# Comments on the current-driven wall: its velocity and its Walker limit

**The statement.** A current of density $J$ and polarisation $P$ drives a rigid wall of width parameter $\Delta_w$ in a straight track. Define

$$u=\frac{g\mu_BPJ}{2eM_s},\qquad u_c=\frac{\gamma\mu_0\Delta_wH_K}{2},\qquad u_W=\frac{\alpha u_c}{|\beta-\alpha|},\qquad \gamma=\frac{g\mu_B}{\hbar}.$$

For damping $\alpha>0$, non-adiabaticity $\beta\ge0$ and $\beta\ne\alpha$, the settled velocity is $v=(\beta/\alpha)u$ for $u\le u_W$. For $u>u_W$ the mean velocity is

$$\bar v=\frac{\beta u}{\alpha}-\frac{(\beta-\alpha)\sqrt{u^2-u_W^2}}{\alpha(1+\alpha^2)},$$

which tends to $(1+\alpha\beta)u/(1+\alpha^2)$ far above $u_W$. For $\beta=0$ the two thresholds coincide, $u_W=u_c$, and the wall has no steady motion up to $u_c$.

**On the signs.** The axis $x$ runs along the track, in the direction in which the current carries magnetic moment parallel to the local magnetisation $M_s\mathbf m$. With $J$ and $P$ taken as magnitudes, $u>0$ for either sign of carrier. The spin axes are labelled 1, 2, 3: axis 3 is the easy axis, normal to the film, and axis 1 is the cheaper transverse axis. Then

$$\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

**On the energy.** The density is $A|\partial_x\mathbf m|^2+K\sin^2\theta+K_\perp\sin^2\theta\sin^2\varphi$, with $K_\perp=\mu_0M_sH_K/2$. Thus $H_K$ is the transverse anisotropy field, not the field of the easy axis.

**On the meaning of $u$.** Let each carrier have moment $g\mu_B/2$, the same $\gamma$ as the local moments, and a polarisation that follows $\mathbf m$. The current then carries a moment flux $(g\mu_B/2)(PJ/e)\,\mathbf m$. What leaves the flux enters the magnetisation, so $M_s\partial_t\mathbf m$ gains $-(g\mu_BPJ/2e)\,\partial_x\mathbf m$. Division by $M_s$ gives the adiabatic torque $-u\,\partial_x\mathbf m$.

## First derivation: torques on the wall

**On the starting equation.** The Landau–Lifshitz–Gilbert equation with both current torques is

$$\partial_t\mathbf m=-\gamma\mu_0\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\partial_t\mathbf m-u\,\partial_x\mathbf m+\beta u\,\mathbf m\times\partial_x\mathbf m .$$

Here $\mathbf H$ is $-1/(\mu_0M_s)$ times the functional derivative of the energy with respect to $\mathbf m$. For $\varphi$ uniform in $x$, the components along the unit vectors of $\theta$ and $\varphi$ are

$$\partial_t\theta=\gamma\mu_0H_\varphi-\alpha\sin\theta\,\dot\varphi-u\,\partial_x\theta,$$

$$\sin\theta\,\dot\varphi=-\gamma\mu_0H_\theta+\alpha\,\partial_t\theta+\beta u\,\partial_x\theta .$$

**On inserting the profile.** Take $\theta=2\arctan\exp[(x-q)/\Delta_w]$ with $\Delta_w=\sqrt{A/K}$ fixed. Then $\partial_x\theta=\sin\theta/\Delta_w$ and $\partial_t\theta=-\dot q\sin\theta/\Delta_w$. The transverse anisotropy gives $H_\varphi=-\tfrac12H_K\sin\theta\sin2\varphi$. Every term of the first component contains $\sin\theta$, which cancels at each $x$:

$$\dot q-\alpha\Delta_w\dot\varphi=u+u_c\sin2\varphi.\tag{1}$$

**On the term that does not cancel.** In the second component, exchange and easy-axis anisotropy balance, but the transverse anisotropy leaves $H_\theta=-H_K\sin^2\varphi\,\sin\theta\cos\theta$. A rigid wall cannot satisfy this component at each $x$ when $\sin\varphi\ne0$. Multiply it by $\sin\theta$ and integrate over $x$. Since $dx=\Delta_w\,d\theta/\sin\theta$, the leftover is proportional to $\int_0^\pi\sin\theta\cos\theta\,d\theta=0$. What remains is

$$\Delta_w\dot\varphi+\alpha\dot q=\beta u.\tag{2}$$

**On separating the unknowns.** Subtract $\alpha$ times (1) from (2):

$$(1+\alpha^2)\Delta_w\dot\varphi=(\beta-\alpha)u-\alpha u_c\sin2\varphi.\tag{3}$$

Add $\alpha$ times (2) to (1):

$$(1+\alpha^2)\dot q=(1+\alpha\beta)u+u_c\sin2\varphi.\tag{4}$$

**On "up to $u_W$".** A constant angle needs $\sin2\varphi=(\beta-\alpha)u/(\alpha u_c)$. This has a real solution if and only if $u\le u_W$. Equation (2) with $\dot\varphi=0$ then gives $v=\beta u/\alpha$. For $u<u_W$, the derivative of the right side of (3) with respect to $\varphi$ is $-2\alpha u_c\cos2\varphi$, so the root with $\cos2\varphi>0$ is stable.

**On the average above $u_W$.** Now $\dot\varphi$ keeps one sign, and the motion repeats after $\varphi$ has changed by $\pi$. The required integral is, for $a>|b|$,

$$\int_0^\pi\frac{d\varphi}{a-b\sin2\varphi}=\frac{\pi}{\sqrt{a^2-b^2}} .$$

To obtain it, expand in powers of $b/a$. Odd powers of the sine average to zero, and $\sin^{2n}$ averages to $\binom{2n}{n}/4^n$. The sum is the binomial series of $(1-b^2/a^2)^{-1/2}$. Dividing $\pi$ by the repeat time and restoring the sign gives

$$\overline{\dot\varphi}=\frac{(\beta-\alpha)\sqrt{u^2-u_W^2}}{(1+\alpha^2)\Delta_w}.$$

The time average of (2) is $\bar v=(\beta u-\Delta_w\overline{\dot\varphi})/\alpha$, which is the stated mean velocity.

**On "tends to".** Subtracting the asymptote leaves

$$\bar v-\frac{1+\alpha\beta}{1+\alpha^2}u=\frac{\beta-\alpha}{\alpha(1+\alpha^2)}\,\frac{u_W^2}{u+\sqrt{u^2-u_W^2}} .$$

The difference itself vanishes as $u\to\infty$, not merely its ratio to $u$. The approach is from above for $\beta>\alpha$ and from below for $\beta<\alpha$.

## Second derivation: an action, a dissipation function and a rotating vector

**On the action.** Start from the spin Lagrangian density $-(M_s/\gamma)\varphi\sin\theta\,\partial_t\theta$ minus the energy density. Adiabatic transport replaces $\partial_t$ by $\partial_t+u\,\partial_x$. For the same rigid profile, $\int\sin\theta\,\partial_x\theta\,dx=2$ and $\int\sin^2\theta\,dx=2\Delta_w$. Per unit cross-section, and up to a constant,

$$L=\frac{2M_s}{\gamma}\left[\varphi(\dot q-u)-u_c\sin^2\varphi\right].$$

**On the dissipation.** Friction acts on the motion relative to a drift $(\beta/\alpha)u$. Its Rayleigh function is

$$\mathcal R=\frac{\alpha M_s}{2\gamma}\int\left|\partial_t\mathbf m+\frac{\beta u}{\alpha}\partial_x\mathbf m\right|^2dx
=\frac{\alpha M_s}{\gamma}\left[\Delta_w\dot\varphi^2+\frac{(\dot q-\beta u/\alpha)^2}{\Delta_w}\right].$$

Thus two drifts enter: $u$ in the action and $(\beta/\alpha)u$ in the friction. A wall with constant $\varphi$ and $\dot q=\beta u/\alpha$ has $\mathcal R=0$.

**On the equations of motion.** For each coordinate $y$, the rule is $\frac{d}{dt}\partial L/\partial\dot y-\partial L/\partial y+\partial\mathcal R/\partial\dot y=0$. The choices $y=q$ and $y=\varphi$ give

$$\dot\varphi=-\frac{\alpha}{\Delta_w}\left(\dot q-\frac{\beta u}{\alpha}\right),\qquad \dot q-u-u_c\sin2\varphi=\alpha\Delta_w\dot\varphi .$$

Eliminating $\dot q$ gives $\dot\varphi=a-b\sin2\varphi$, where

$$a=\frac{(\beta-\alpha)u}{(1+\alpha^2)\Delta_w},\qquad b=\frac{\alpha u_c}{(1+\alpha^2)\Delta_w}.$$

**On making the angle equation linear.** Put $\tan\varphi=Y/X$. Then $\frac{d}{dt}\tan\varphi=a(1+\tan^2\varphi)-2b\tan\varphi$, which follows from the linear system

$$\frac{d}{dt}\begin{pmatrix}X\\Y\end{pmatrix}=M\begin{pmatrix}X\\Y\end{pmatrix},\qquad M=\begin{pmatrix}b&-a\\a&-b\end{pmatrix},\qquad M^2=(b^2-a^2)I .$$

The angle $\varphi$ is the polar angle of the vector $(X,Y)$.

**On the threshold as a change of eigenvalues.** For $|a|<b$ the eigenvalues are real and opposite. A vector with any component along the growing eigenvector turns towards it, and a vector with none keeps its direction. For $|a|=b$, $M^2=0$, and the direction again settles. In both cases $\dot\varphi\to0$ and the first equation of motion gives $v=\beta u/\alpha$. The condition $|a|\le b$ is $u\le u_W$.

**On the rotation above it.** For $|a|>b$ the eigenvalues are $\pm i\Omega$ with $\Omega=\sqrt{a^2-b^2}$. The vector runs once round an ellipse in time $2\pi/\Omega$. Its sense is that of $X\dot Y-Y\dot X=a(X^2+Y^2)-2bXY$, which has the sign of $a$. Hence $\overline{\dot\varphi}=\operatorname{sgn}(a)\,\Omega$, and averaging the first equation of motion gives

$$\bar v=\frac{\beta u-\Delta_w\operatorname{sgn}(a)\,\Omega}{\alpha}.$$

Inserting $a$ and $b$ reproduces the stated mean velocity. Far above threshold $\operatorname{sgn}(a)\,\Omega/a\to1$, and therefore

$$\frac{\bar v}{u}\to\frac1\alpha\left[\beta-\frac{\beta-\alpha}{1+\alpha^2}\right]=\frac{1+\alpha\beta}{1+\alpha^2}.$$

## Comments on the special cases

**On "intrinsically pinned".** For $\beta=0$ the equation for $q$ reads $\dot q=-\Delta_w\dot\varphi/\alpha$. The wall moves while its angle adjusts, then stops. Starting from $\varphi=0$ with $u<u_c$, it ends at $\sin2\varphi=-u/u_c$, after a displacement

$$\delta q=\frac{\Delta_w}{2\alpha}\arcsin\frac{u}{u_c}.$$

Above $u_c$ the mean velocity is $\sqrt{u^2-u_c^2}/(1+\alpha^2)$. The threshold comes from $H_K$, since the model contains no defect potential.

**On $\beta=\alpha$.** The current drops out of the angle equation. The angle relaxes to a constant and $v=u$ at every $u$, so this case has no Walker limit.

**On a low-current track.** Consider a model perpendicular (Ga,Mn)As track with assumed parameters $M_s$ = 20000 A/m, $P$ = 0.5, $g$ = 2, $\Delta_w$ = 10 nm, $H_K$ = 4000 A/m, $\alpha$ = 0.02 and $\beta$ = 0.03. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| $u_c$ | 4.42 m/s |
| $u_W$ | 8.84 m/s |
| $J$ at $u=u_W$ | 6.11 × 10⁹ A/m² |
| $u$ at $J$ = 10⁹ A/m² | 1.45 m/s |
| $v$ at that $J$ | 2.17 m/s |
| $\bar v$ at $J$ = 10¹⁰ A/m² | 16.0 m/s |
| asymptote at that $J$ | 14.5 m/s |

The lower current lies below both thresholds. If $\beta$ were zero in the same track, that current would shift the wall by 83.4 nm from $\varphi=0$ and then leave it at rest.

**On "up to $u_W$" and "tends to".** The settled or mean velocity is plotted against $J$ for $\beta$ = 0.03, $\beta=\alpha$ and $\beta=0$, with $\alpha$ = 0.02 and the other parameters of this track held fixed. For $\beta$ = 0.03 the velocity rises linearly up to $u_W$, dips, and then nears the line $\beta=\alpha$ from above, whereas for $\beta=0$ it stays zero up to $u_c$ and then nears that line from below.

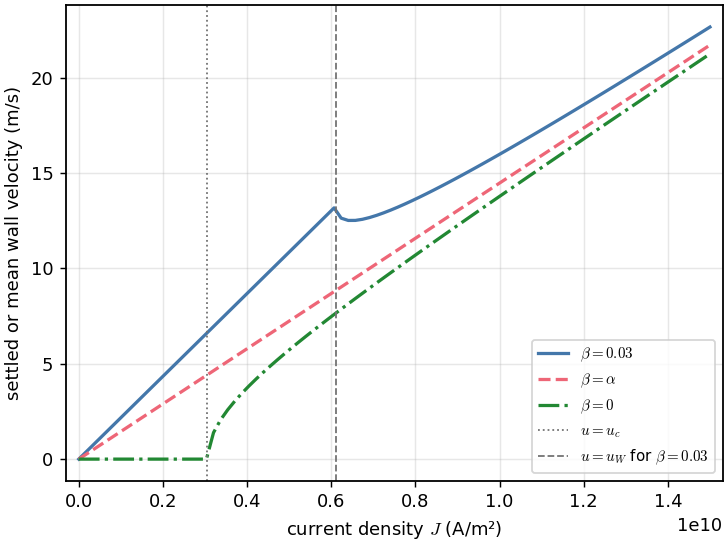

## What each route assumes

**Common premises.** Both routes take a fixed $\Delta_w$, an angle $\varphi$ uniform across the wall, a constant current, a uniform track, $\alpha>0$, and neither applied field nor thermal noise. The results hold under these premises.

**The torque route.** It assumes the Landau–Lifshitz–Gilbert equation with the two current torques. It also assumes that the second component need hold only after weighting with $\sin\theta$. Its average uses the one-signed rotation above $u_W$.

**The action route.** It assumes the spin Lagrangian with drift $u$ and the Rayleigh function with drift $(\beta/\alpha)u$. It applies the variational rule to $q$ and $\varphi$ alone, so no local torque balance is needed. Its linear system treats both sides of the threshold together.